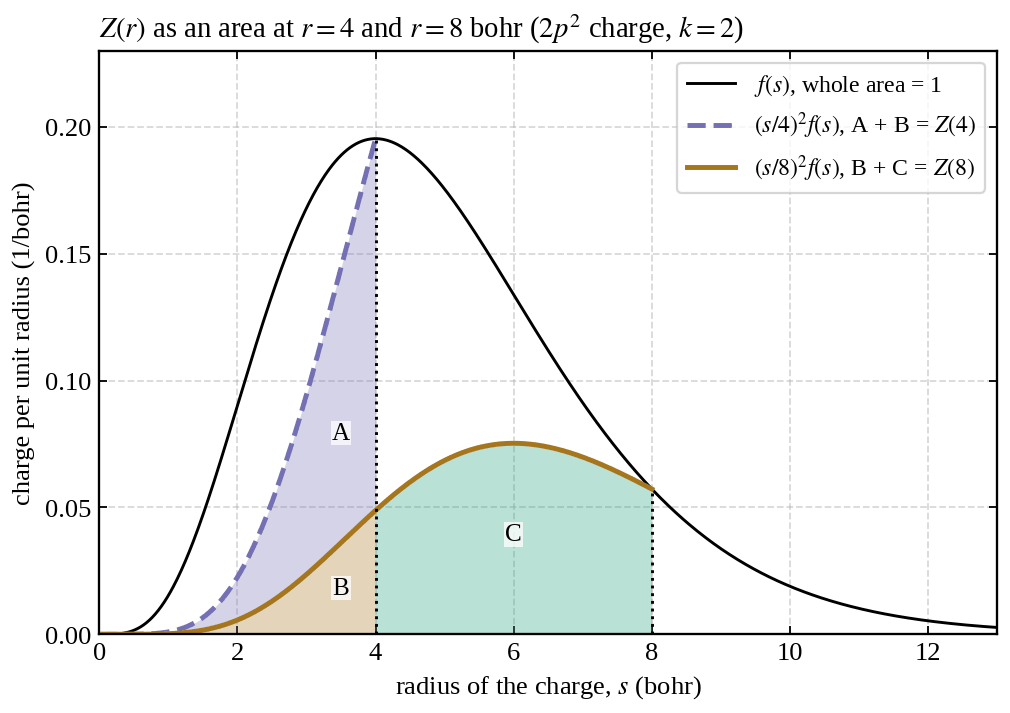

**Exercise.** The black curve $f(s)$ is the analytic radial density of one electron in the hydrogen $2p$ orbital. The charge inside radius $r$ contributes $Z(r)/r$ to the quadrupole ($k=2$) radial potential, in atomic units, where

$$Z(r)=\int_0^r\left(\frac{s}{r}\right)^2 f(s)\,ds .$$

$Z(r)$ has a single maximum. Does it lie below 4 bohr, between 4 and 6, between 6 and 8, or beyond 8? Decide from the figure, without a formula for $f$. Only one of the three curves is needed.

**Solution.** Move the limit from $r$ to $r+dr$. A strip $f(r)\,dr$ is added at the right edge, while the factor $r^{-2}$ lowers everything already counted by the fraction $2\,dr/r$. Hence

$$Z'(r)=f(r)-\frac{2}{r}Z(r),$$

and $Z$ rises as long as

$$\tfrac12\,r f(r)>Z(r).$$

Multiply both sides by $(r/8)^2$. The right side becomes the area under the solid olive curve from 0 to $r$. The left side becomes $\tfrac12 r$ times the height of that curve at $r$, which is the area of the triangle under a straight line from the origin to the curve's point at $r$. So the olive curve alone can test any radius up to 8 bohr: **$Z$ rises where the triangle is larger than the area under the curve, and falls where it is smaller.**

Heights read at $s=0,1,\dots,8$ bohr, good to about 0.002, are

$$0,\;0,\;0.005,\;0.024,\;0.049,\;0.069,\;0.075,\;0.070,\;0.057 .$$

*At 6 bohr.* Simpson's rule gives the area

$$\tfrac13\left[4(0+0.024+0.069)+2(0.005+0.049)+0.075\right]=0.185 .$$

The triangle has area $\tfrac12(6)(0.075)=0.225$. It is larger, so $Z$ is still rising.

*At 8 bohr.* The piece from 6 to 8 adds

$$\tfrac13\left[0.075+4(0.070)+0.057\right]=0.137,$$

for a total of 0.322. The triangle has only $\tfrac12(8)(0.057)=0.228$, so $Z$ is falling.

**The maximum lies between 6 and 8 bohr.** Both differences are much larger than the reading error.

Two tempting answers fail. The peak of $f$ at 4 bohr marks where charge is added fastest, not where the gain stops exceeding the loss. The olive peak at 6 bohr marks the radius that contributes most to $Z(8)$, with $r$ held fixed.

Comparing the two marked areas would not settle it either. Region B is about 0.052, so $Z(4)=4\times0.052\approx0.21$, well below $Z(8)\approx0.32$. That looks like steady growth, yet $Z$ has already passed its maximum by 8 bohr.